# Exponential slowing of a clearing front by wall recombination

## 1. Question and result

A carrier gas brings fluorine atoms into a duct whose wall carries a uniform film. The film clears first at the inlet, and a front then moves downstream. Behind the front the bare wall turns F into F$_2$, so the supply to the front falls as the front advances. The time to clear the duct up to distance $x$ is

$$t(x)=\frac{\nu N h}{k c_0}\left\{1+\frac{\lambda_r}{\lambda_f}\left[e^{x/\lambda_r}-1\right]\right\}.$$

Symbols:

- $h$: initial film thickness; $N$: film atoms per volume; $\nu$: F atoms bound per film atom removed.
- $c_0$: number density of F at the inlet.
- $k$: etch coefficient, a velocity; $kc$ is the number of F atoms used for etching per wall area and time.
- $\lambda_r$, $\lambda_f$: decay lengths of F along cleaned and coated wall.
- $t$: time at position $x$, counted from the arrival of the first F there.

## 2. Premises

1. **Flow.** The duct has constant cross-section $A$ and perimeter $P$. The gas moves in plug flow with constant velocity $u$. The F density $c$ is uniform over each cross-section, and axial diffusion is left out.
2. **Inlet.** F enters with constant density $c_0$ from clock time $\theta=0$ on. The duct holds no F before.
3. **Wall loss.** All loss of F occurs at the wall and is of first order in $c$. Cleaned wall takes up $k_r c$ by recombination. Coated wall takes up $kc$ by etching and $k_s c$ by recombination. These coefficients are constant, and the wall switches from coated to cleaned when the local thickness reaches zero.
4. **Products.** F$_2$ and the etch product do not etch, do not deposit and do not release F. They travel with the gas.
5. **Film.** The initial thickness $h$ is the same everywhere. For tungsten removed as WF$_6$, $\nu=6$.

## 3. Balances

**Fluorine.** Take a slice of duct of length $dx$. Its F content changes by inflow, outflow and wall loss:

$$A\,\frac{\partial c}{\partial\theta}+uA\,\frac{\partial c}{\partial x}=-PKc,\qquad K=\begin{cases}k_r & \text{cleaned}\\ k+k_s & \text{coated.}\end{cases}$$

Division by $uA$ gives

$$\frac1u\frac{\partial c}{\partial\theta}+\frac{\partial c}{\partial x}=-\frac{c}{\lambda},\qquad \lambda_r=\frac{uA}{Pk_r},\qquad \lambda_f=\frac{uA}{P(k+k_s)}.$$

**Film.** Let $\delta$ be the local thickness. Each film atom removed binds $\nu$ F atoms, so on coated wall

$$\nu N\,\frac{\partial\delta}{\partial\theta}=-kc.$$

## 4. Removing the transit time

Measure time at each position from the arrival of the first F:

$$t=\theta-\frac{x}{u}.$$

Write $c(x,\theta)=C(x,t)$. The chain rule gives

$$\frac{\partial c}{\partial\theta}=\frac{\partial C}{\partial t},\qquad \left.\frac{\partial c}{\partial x}\right|_\theta=\left.\frac{\partial C}{\partial x}\right|_t-\frac1u\frac{\partial C}{\partial t}.$$

The two time derivatives cancel in the fluorine balance. What remains is

$$\left.\frac{\partial C}{\partial x}\right|_t=-\frac{C}{\lambda},\qquad \frac{\partial\delta}{\partial t}=-\frac{kC}{\nu N},\qquad C(0,t)=c_0\quad(t>0).$$

No quasi-steady assumption is needed: the delay $x/u$ is contained in the definition of $t$. On the clock of the inlet, position $x$ clears at $\theta=t(x)+x/u$.

## 5. First stage: the whole wall is coated

With $\lambda=\lambda_f$ everywhere,

$$C=c_0e^{-x/\lambda_f}.$$

This does not depend on $t$, so the film equation integrates at once:

$$\delta=h\left[1-\frac{t}{t_0}e^{-x/\lambda_f}\right],\qquad t_0=\frac{\nu Nh}{kc_0}.$$

The removed depth is largest at $x=0$. The inlet therefore clears first, at $t=t_0$, while every position $x>0$ still carries film.

## 6. Second stage: a cleaned section and a coated section

Let the wall be clean for $x<X(t)$ and coated for $x>X(t)$, with $X=0$ for $t\le t_0$. Integrate the fluorine equation at fixed $t$, first over the cleaned length $X$, then over the coated length $x-X$:

$$C(x,t)=c_0\exp\left[-\frac{X}{\lambda_r}-\frac{x-X}{\lambda_f}\right],\qquad x>X.$$

The dependence on $x$ factors out:

$$C(x,t)=e^{-x/\lambda_f}\;c_0\exp\left[X(t)\left(\frac1{\lambda_f}-\frac1{\lambda_r}\right)\right].$$

Hence the removed depth at a position that is still coated is

$$h-\delta(x,t)=e^{-x/\lambda_f}\,G(t),\qquad G(t)=\frac{h}{t_0}\int_0^t\exp\left[X(t')\left(\frac1{\lambda_f}-\frac1{\lambda_r}\right)\right]dt'.$$

Here $kc_0/(\nu N)=h/t_0$ was used.

**Order of clearing.** $G$ grows with time, and $e^{-x/\lambda_f}$ falls with $x$. Among the coated positions, the one nearest the inlet has lost most film and clears next. The division into one cleaned and one coated section thus persists, whichever of $\lambda_r$ and $\lambda_f$ is larger.

## 7. Law of motion of the front

At the front the removed depth equals $h$:

$$e^{-X/\lambda_f}G=h\quad\Rightarrow\quad G=h\,e^{X/\lambda_f}.$$

Differentiate this, and compare with the derivative of the integral:

$$\frac{h}{\lambda_f}e^{X/\lambda_f}\frac{dX}{dt}=\frac{h}{t_0}\,e^{X/\lambda_f}\,e^{-X/\lambda_r}.$$

Cancel the common factors:

$$\frac{dX}{dt}=\frac{\lambda_f}{t_0}\,e^{-X/\lambda_r}.$$

The front speed carries the factor $e^{-X/\lambda_r}$, which is the fraction of F that survives the cleaned section.

Insertion of $G$ into the removed depth gives the film ahead of the front:

$$\delta=h\left[1-e^{-(x-X)/\lambda_f}\right],\qquad x>X.$$

This profile depends on $x-X$ alone. It moves downstream without change of shape, ever more slowly.

## 8. Integration

Separate the variables, starting from $X=0$ at $t=t_0$:

$$\int_{t_0}^{t(x)}dt=\frac{t_0}{\lambda_f}\int_0^x e^{X/\lambda_r}\,dX=t_0\,\frac{\lambda_r}{\lambda_f}\left[e^{x/\lambda_r}-1\right].$$

Add $t_0$:

$$\boxed{\,t(x)=t_0\left\{1+\frac{\lambda_r}{\lambda_f}\left[e^{x/\lambda_r}-1\right]\right\},\qquad t_0=\frac{\nu Nh}{kc_0}\,}$$

The inverse gives the reach of a clean of duration $t\ge t_0$:

$$X(t)=\lambda_r\ln\left[1+\frac{\lambda_f}{\lambda_r}\left(\frac{t}{t_0}-1\right)\right].$$

## 9. Checks

**Dose.** A position clears when its time-integrated F density reaches $\nu Nh/k=c_0t_0$. The first stage supplies $c_0t_0e^{-x/\lambda_f}$. For the second stage use $dt=(t_0/\lambda_f)e^{X/\lambda_r}dX$:

$$\int_{t_0}^{t(x)}C\,dt=\frac{c_0t_0}{\lambda_f}\int_0^x e^{-(x-X)/\lambda_f}dX=c_0t_0\left[1-e^{-x/\lambda_f}\right].$$

The sum is $c_0t_0$, as required.

**Fluorine at the front.** Take a coated section that extends far beyond $\lambda_f$, so that all F reaching the front is consumed there. Since the profile keeps its shape, film atoms vanish at the rate $PNh\,dX/dt$. The F bound by them per time is

$$\nu PNh\frac{dX}{dt}=Pkc_0\lambda_fe^{-X/\lambda_r}=\frac{k}{k+k_s}\,uAc_0e^{-X/\lambda_r}.$$

This is the F current at the front times the share that etches.

**No recombination on cleaned wall.** For $k_r\to0$, $\lambda_r\to\infty$ and

$$t(x)\to t_0\left(1+\frac{x}{\lambda_f}\right).$$

The front then moves at constant speed. Since $e^y-1>y$ for $y>0$, any finite $\lambda_r$ lengthens the clean at every $x>0$.

## 10. Consequences

**Remote sections.** The time to clear the section from $x$ to $x+\ell$ is

$$t(x+\ell)-t(x)=t_0\frac{\lambda_r}{\lambda_f}\,e^{x/\lambda_r}\left[e^{\ell/\lambda_r}-1\right].$$

Of two adjoining sections of equal length $\ell$, the farther takes $e^{\ell/\lambda_r}$ times as long. The cost of a section grows exponentially with its distance from the inlet, on the scale $\lambda_r$.

**Longer cleans.** For $t\to\infty$ the reach formula gives

$$X(2t)-X(t)\to\lambda_r\ln2.$$

Each further doubling of a long clean adds the same length.

**Endpoint signal.** Let $J$ be the number of product molecules leaving a duct of length $L$ per time, with one film atom per molecule. The product travels with the gas, so contributions from all positions at equal $t$ reach the exit together. For $t_0\le t\le t(L)$,

$$J=\frac{Pk}{\nu}\int_X^L C\,dx=\frac{Pkc_0\lambda_f}{\nu}\,e^{-X/\lambda_r}\left[1-e^{-(L-X)/\lambda_f}\right].$$

During the first stage the same expression holds with $X=0$; call that value $J_0$. From the reach formula,

$$e^{-X/\lambda_r}=\frac{1}{1+(\lambda_f/\lambda_r)(t/t_0-1)}.$$

The signal therefore falls from $t_0$ on, though film remains until $t(L)$. A drop of $J$ below $J_0$ marks the clearing of the inlet, and the end of the clean is the vanishing of $J$. The time integral of $J$ equals the number of film atoms, $PNhL$.

**Flow velocity.** Both decay lengths are proportional to $u$, and their ratio $\lambda_r/\lambda_f=(k+k_s)/k_r$ does not contain $u$. At fixed $c_0$ and fixed coefficients, $t$ depends on $x$ and $u$ through $x/u$. Doubling $u$ thus reduces the time for length $L$ from $t(L)$ to the former $t(L/2)$.

The F admitted during the clean is $uAc_0t(L)$. Doubling $u$ lowers this amount if $2t(L/2)<t(L)$. With $q=e^{L/(2\lambda_r)}$ and the original decay lengths, this reads

$$2+2\frac{\lambda_r}{\lambda_f}(q-1)<1+\frac{\lambda_r}{\lambda_f}(q^2-1)\quad\Longleftrightarrow\quad\frac{\lambda_r}{\lambda_f}(q-1)^2>1.$$

## 11. Illustration: tungsten film in an alumina-lined transfer duct

**Given conditions.** A round duct of radius $a=$ 2 cm and length $L=$ 0.6 m carries a film of thickness $h=$ 250 nm. The gas moves at 20 m/s, at 130 Pa and 400 K, with an F mole fraction of 0.05 at the inlet. The product is WF$_6$, so $\nu=6$.

**Assumed parameters of the model.**

| Quantity | Assumed value |
|---|---|
| film atom density $N$ | 6 × 10²⁸ m$^{-3}$ |
| etch coefficient $k$ | 1.5 m/s |
| recombination on the film, $k_s$ | 0.5 m/s |
| recombination on the cleaned lining, $k_r$ | 0.8 m/s |

The times below are results of this model.

**Inlet density.** The ideal-gas law gives $c_0=$ 1.18 × 10²¹ m$^{-3}$.

**Decay lengths.** For a round duct $A/P=a/2$, so

- $\lambda_r=ua/(2k_r)=$ 0.250 m,
- $\lambda_f=ua/[2(k+k_s)]=$ 0.100 m.

**Inlet clearing time.** $t_0=\nu Nh/(kc_0)=$ 51.0 s.

**Progress of the front.**

| Front position $X$ | $X$ (m) | $t$ (s) | front speed (mm/s) | $J/J_0$ |
|---|---|---|---|---|
| $L/4$ | 0.150 | 156 | 1.08 | 0.544 |
| $L/2$ | 0.300 | 347 | 0.591 | 0.287 |
| $3L/4$ | 0.450 | 695 | 0.324 | 0.129 |
| $L$ | 0.6 | 1330 | 0.178 | 0 |

The full duct takes 26.1 times as long as the inlet. The second half of the duct takes 982 s, more than the first half with its 347 s. Without recombination on the cleaned lining the whole duct would clear in 357 s.

Compared with the straight line for a cleaned lining without recombination, the clearing time $t(x)$ bends upward along the duct for $k_r=$ 0.400 m/s, and more strongly for the assumed 0.8 m/s. The film, the gas conditions, $k$ and $k_s$ are held at the values above, so all three curves start from the same $t_0$ at the inlet and separate downstream.

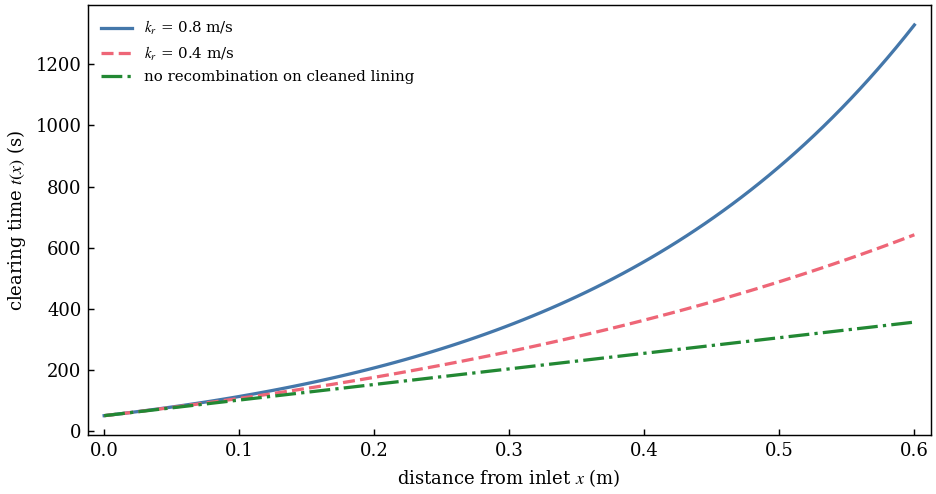

The transit time $L/u$ is 30 ms. This is the amount to add to $t(L)$ for the clock time at the far end.

**Use of fluorine.** The fraction of the admitted F that ends up bound to tungsten is

$$\frac{\nu NhPL}{uAc_0t(L)},$$

which is 17.3 %. Doubling the gas velocity at the same inlet density shortens the clean to 347 s and lowers the admitted amount of F to 52.2 % of its former value.